# In-plane mass of the first heavy-hole subband in a compressed well

**Question.** I am modelling the gain of a laser with an InGaAs well on InP, under 1 percent biaxial compression. The top valence subband is HH1, and I need its in-plane mass at the subband edge. Dropping the off-diagonal terms of the Luttinger Hamiltonian gives $m_0/(\gamma_1+\gamma_2)$. How does mixing with the light holes change this mass, and does the strain bring it back to that light value?

## Answer

Mixing makes HH1 heavier than $m_0/(\gamma_1+\gamma_2)$. Compression weakens the mixing, and the mass falls towards that value as the strain splitting grows. For an infinite (001) well the result is

$$\frac{m_0}{m_{\rm HH1}}=\gamma_1+\gamma_2-\frac{6\hbar^2\gamma_3^2}{m_0}\sum_{n=2,4,\dots}\frac{\left[\dfrac{4n}{L(n^2-1)}\right]^2}{E_{{\rm LH}n}-E_{\rm HH1}+2|Q_\varepsilon|}.\tag{1}$$

Here $E_{{\rm LH}n}$ and $E_{\rm HH1}$ are confinement energies without strain, and $2|Q_\varepsilon|$ is the strain splitting.

### Premises and conventions

- Energies are hole energies, counted positive into the valence band. $m_0$ is the free-electron mass.
- The four $J=3/2$ states are kept, and the split-off band is omitted.
- The well occupies $0<z<L$, with $z$ along [001]. Its walls are impenetrable, and the Luttinger parameters are uniform inside.
- $\gamma_2>0$ and $\gamma_1>2\gamma_2$.
- The layer is coherently strained with in-plane strain $\varepsilon<0$, is free of stress along $z$, and obeys linear elasticity.

With $k_z=-i\,d/dz$, the Luttinger Hamiltonian is

$$H_k=\frac{\hbar^2}{2m_0}\Big[\big(\gamma_1+\tfrac52\gamma_2\big)k^2-2\gamma_2\sum_i k_i^2J_i^2-2\gamma_3\sum_{i<j}k_ik_j(J_iJ_j+J_jJ_i)\Big].$$

The Bir–Pikus strain term for this geometry is

$$H_\varepsilon=P_\varepsilon+Q_\varepsilon\big(J_z^2-\tfrac54\big),\qquad Q_\varepsilon=-\frac b2(\varepsilon_{xx}+\varepsilon_{yy}-2\varepsilon_{zz}),$$

where $b<0$ is the shear deformation potential. The hydrostatic part $P_\varepsilon$ shifts all four states equally and drops out of the mass.

### Step 1: the strain splitting

Zero stress along $z$ means $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon=0$, so $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon$. Hence

$$Q_\varepsilon=-b\left(1+\frac{2C_{12}}{C_{11}}\right)\varepsilon.\tag{2}$$

For $b<0$, $\varepsilon<0$ and positive elastic constants, $Q_\varepsilon$ is negative.

The factor $J_z^2-5/4$ equals $+1$ for the heavy holes, $J_z=\pm3/2$, and $-1$ for the light holes, $J_z=\pm1/2$. The heavy holes therefore shift by $Q_\varepsilon$ and the light holes by $-Q_\varepsilon$. Compression adds $-2Q_\varepsilon=2|Q_\varepsilon|$ to every light-hole energy measured from a heavy-hole energy.

### Step 2: the Hamiltonian in components

The spin matrices have the elements

$$\langle M+1|J_x|M\rangle=\tfrac12\sqrt{\tfrac{15}{4}-M(M+1)},\qquad \langle M+1|J_y|M\rangle=-i\,\langle M+1|J_x|M\rangle.$$

In the basis $J_z=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ they give

$$H_k=\begin{pmatrix}P+Q&-S&R&0\\-S^\dagger&P-Q&0&R\\R^\dagger&0&P-Q&S\\0&R^\dagger&S^\dagger&P+Q\end{pmatrix}$$

with

$$P=\frac{\hbar^2\gamma_1}{2m_0}(k_x^2+k_y^2+k_z^2),\qquad Q=\frac{\hbar^2\gamma_2}{2m_0}(k_x^2+k_y^2-2k_z^2),$$

$$R=\frac{\hbar^2}{2m_0}\left[-\sqrt3\,\gamma_2(k_x^2-k_y^2)+2\sqrt3\,i\,\gamma_3k_xk_y\right],\qquad S=\frac{\sqrt3\,\hbar^2\gamma_3}{m_0}(k_x-ik_y)k_z.$$

For example, $\langle\tfrac32|J_xJ_z+J_zJ_x|\tfrac12\rangle=\tfrac{\sqrt3}{2}\left(\tfrac12+\tfrac32\right)=\sqrt3$, and the corresponding element with $J_y$ is $-i\sqrt3$. Multiplying by $-2\gamma_3k_z\hbar^2/2m_0$ and by $k_x$ or $k_y$ gives $-S$.

With $k_\parallel^2=k_x^2+k_y^2$, the heavy-hole diagonal element is

$$P+Q=\frac{\hbar^2}{2m_0}\left[(\gamma_1+\gamma_2)k_\parallel^2+(\gamma_1-2\gamma_2)k_z^2\right].$$

The light-hole element $P-Q$ follows by reversing the sign of $\gamma_2$.

### Step 3: subbands at the zone centre

At $k_\parallel=0$ both $R$ and $S$ vanish. Heavy and light holes then share the envelopes

$$\phi_n(z)=\sqrt{\frac2L}\,\sin\frac{n\pi z}{L},\qquad n=1,2,3,\dots$$

Define

$$E_0=\frac{\hbar^2\pi^2}{2m_0L^2},\qquad A=\gamma_1+2\gamma_2,\qquad B=\gamma_1-2\gamma_2.$$

Without strain, $E_{{\rm HH}n}=BE_0n^2$ and $E_{{\rm LH}n}=AE_0n^2$. Since $A>B>0$, every LH$n$ lies above HH1 in hole energy, and the added $2|Q_\varepsilon|$ widens each gap. The other heavy-hole subbands also lie above HH1. HH1 is thus an isolated doublet with $J_z=\pm3/2$.

### Step 4: perturbation theory to order $k_\parallel^2$

Sort the perturbation by powers of $k_\parallel$.

**Second-power terms.** The diagonal part contributes $\hbar^2(\gamma_1+\gamma_2)k_\parallel^2/2m_0$ in first order. The term $R$ is also of second power, but it connects heavy to light holes. It has no element within the doublet, and its square is of order $k_\parallel^4$. A product of $R$ and $S$ is of order $k_\parallel^3$, so it does not enter the coefficient of $k_\parallel^2$.

**First-power terms.** $S$ connects $+3/2$ with $+1/2$, and $-3/2$ with $-1/2$. Its first-order contribution within the doublet is zero. Its second-order contribution returns each state to itself, because the two pairs share no intermediate state. The effective $2\times2$ matrix is therefore diagonal to order $k_\parallel^2$.

Both members of the doublet have the same squared matrix elements, since

$$|\langle{\rm LH}n|S|{\rm HH1}\rangle|^2=\frac{3\hbar^4\gamma_3^2}{m_0^2}\,k_\parallel^2\,|\langle\phi_n|k_z|\phi_1\rangle|^2 .$$

This depends on $k_x^2+k_y^2$ alone, so the mass is the same in every in-plane direction. Relative to the edge, the energy is

$$\Delta E=\frac{\hbar^2k_\parallel^2}{2m_0}(\gamma_1+\gamma_2)-\frac{3\hbar^4\gamma_3^2k_\parallel^2}{m_0^2}\sum_n\frac{|\langle\phi_n|k_z|\phi_1\rangle|^2}{E_{{\rm LH}n}-E_{\rm HH1}+2|Q_\varepsilon|}.\tag{3}$$

The minus sign is level repulsion: the light-hole states lie higher in hole energy and push HH1 down.

### Step 5: the envelope matrix element

With $u=\pi z/L$,

$$\langle\phi_n|\frac{d}{dz}|\phi_1\rangle=\frac2L\int_0^\pi\sin(nu)\cos u\,du=\frac1L\int_0^\pi\left[\sin(n+1)u+\sin(n-1)u\right]du.$$

For odd $n$ the integral vanishes. For even $n$ the two terms give $2/(n+1)$ and $2/(n-1)$, so

$$\langle\phi_n|\frac{d}{dz}|\phi_1\rangle=\frac{4n}{L(n^2-1)}\qquad(n\ \text{even}).$$

The factor $-i$ in $k_z$ does not affect the squared modulus. Define the mass by $\Delta E=\hbar^2k_\parallel^2/2m_{\rm HH1}$, insert the matrix element in (3), and multiply by $2m_0/(\hbar^2k_\parallel^2)$. The prefactor becomes $6\hbar^2\gamma_3^2/m_0$, which proves (1).

### Step 6: what compression does

Call the subtracted term in (1) $C$, so that $m_0/m_{\rm HH1}=\gamma_1+\gamma_2-C$. Every term of $C$ is positive and decreases as $|Q_\varepsilon|$ grows. As long as $\gamma_1+\gamma_2-C$ is positive, the mass therefore exceeds $m_0/(\gamma_1+\gamma_2)$ and decreases with compression.

The limit follows from a bound. The functions $\phi_n$ form a complete set, so Parseval's theorem gives

$$\sum_{n\ \rm even}\left[\frac{4n}{L(n^2-1)}\right]^2=\int_0^L\left(\frac{d\phi_1}{dz}\right)^2dz=\frac{\pi^2}{L^2}.$$

Every denominator in (1) exceeds $2|Q_\varepsilon|$. Hence

$$0<C<\frac{6\hbar^2\gamma_3^2}{m_0}\,\frac{\pi^2}{L^2}\,\frac{1}{2|Q_\varepsilon|}=\frac{12\gamma_3^2E_0}{2|Q_\varepsilon|}.$$

As $|Q_\varepsilon|/E_0\to\infty$ within the four-band model, $C\to0$ and $m_{\rm HH1}\to m_0/(\gamma_1+\gamma_2)$. The approach is governed by the strain splitting relative to the confinement energy, so the sign of the strain alone does not put the mass at its limit.

### Step 7: summing the series

Let $\delta=2|Q_\varepsilon|/E_0$. Then

$$C=\frac{192\gamma_3^2}{\pi^2A}\sum_{n\ \rm even}\frac{n^2}{(n^2-1)^2(n^2-\nu^2)},\qquad \nu^2=\frac{B-\delta}{A}.$$

Partial fractions in $n^2$ give

$$\frac{n^2}{(n^2-1)^2(n^2-\nu^2)}=\frac{1}{(1-\nu^2)(n^2-1)^2}+\frac{\nu^2}{(1-\nu^2)^2}\left[\frac1{n^2-\nu^2}-\frac1{n^2-1}\right].$$

The standard expansion of the cotangent supplies

$$T(\nu)=\sum_{n\ \rm even}\frac1{n^2-\nu^2}=\frac1{2\nu^2}-\frac{\pi}{4\nu}\cot\frac{\pi\nu}{2}.$$

Thus $T(1)=1/2$. The series converges uniformly near $\nu=1$, as does the series of its derivatives, so termwise differentiation gives

$$\sum_{n\ \rm even}\frac1{(n^2-1)^2}=\frac{T'(1)}2=\frac{\pi^2}{16}-\frac12.$$

On inserting these sums, the terms without $\pi$ cancel:

$$\sum_{n\ \rm even}\frac{n^2}{(n^2-1)^2(n^2-\nu^2)}=\frac{\pi^2}{16(1-\nu^2)}-\frac{\pi\nu\cot(\pi\nu/2)}{4(1-\nu^2)^2}.$$

Since $A(1-\nu^2)=A-B+\delta=4\gamma_2+\delta$, the correction is

$$C=\frac{12\gamma_3^2}{4\gamma_2+\delta}\left[1-\frac{4A}{\pi(4\gamma_2+\delta)}\,\nu\cot\frac{\pi\nu}{2}\right].\tag{4}$$

This form is real for $\delta<B$. For $\delta>B$, put $\nu=i\kappa$ with $\kappa=\sqrt{(\delta-B)/A}$. The cotangent expansion also holds for imaginary argument, so $\nu\cot(\pi\nu/2)$ becomes $\kappa\coth(\pi\kappa/2)$. At $\delta=B$ both expressions have the limit $2/\pi$.

### Numerical illustration: 1 percent compression

Take a model well standing for InGaAs on InP, with these assumed parameters: $\gamma_1=$ 12, $\gamma_2=$ 4.5, $\gamma_3=$ 5.2, $b=$ −2 eV, $C_{12}/C_{11}=$ 0.5 and $L=$ 8 nm. The masses below belong to this model.

1. Equation (2) gives $Q_\varepsilon=$ −40.0 meV, hence a strain splitting $2|Q_\varepsilon|=$ 80.0 meV.
2. The confinement unit is $E_0=$ 5.88 meV, so $\delta=$ 13.6. This exceeds $B=$ 3.00, and the hyperbolic form applies with $\kappa=$ 0.711.
3. Equation (4) gives $C=$ 2.61, to be subtracted from $\gamma_1+\gamma_2=$ 16.5. The $n=2$ term alone supplies 94.6 percent of $C$.
4. Setting $\delta=0$ in (4) gives the same well without strain, with $C=$ 3.03.

| Case | $m_{\rm HH1}/m_0$ |
|---|---|
| no strain, mixing included | 0.07425 |
| 1 percent compression, mixing included | 0.07200 |
| limit $1/(\gamma_1+\gamma_2)$ | 0.06061 |

Compression lowers the mass by 3.03 percent. A parabolic doublet has the density of states $m_{\rm HH1}/(\pi\hbar^2)$ per unit area and energy, so the density of states at the HH1 edge falls by the same percentage. The shift covers 16.5 percent of the distance from the unstrained mass to the light limit. For this model well, the mass to use at the HH1 edge is therefore 0.07200 $m_0$, still closer to the unstrained value than to $m_0/(\gamma_1+\gamma_2)$.

Step 6 is illustrated by the HH1 edge mass plotted against compression for wells of width 4, 8 and 16 nm, with $\gamma_1$, $\gamma_2$, $\gamma_3$, $b$ and $C_{12}/C_{11}$ held at the values assumed above. All three curves start from the same unstrained mass and fall towards the light limit, but the wider well falls faster because its confinement energy is smaller. Even at 2 percent compression, none of them has reached the limit.

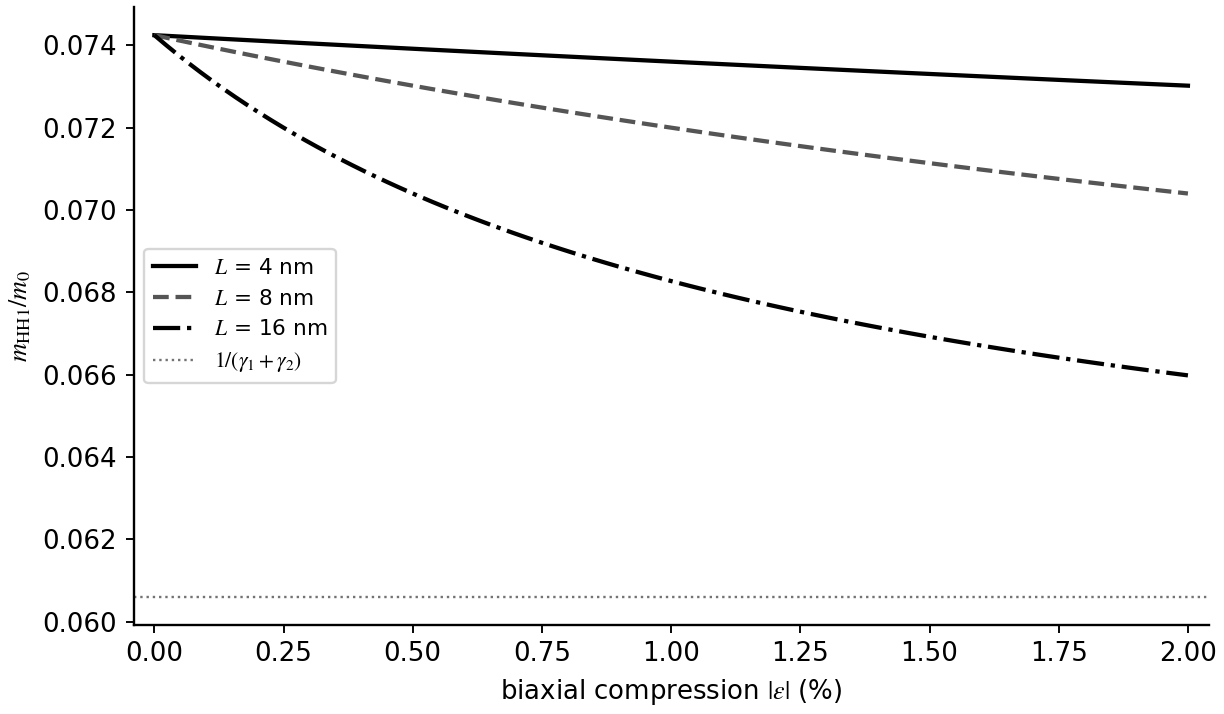

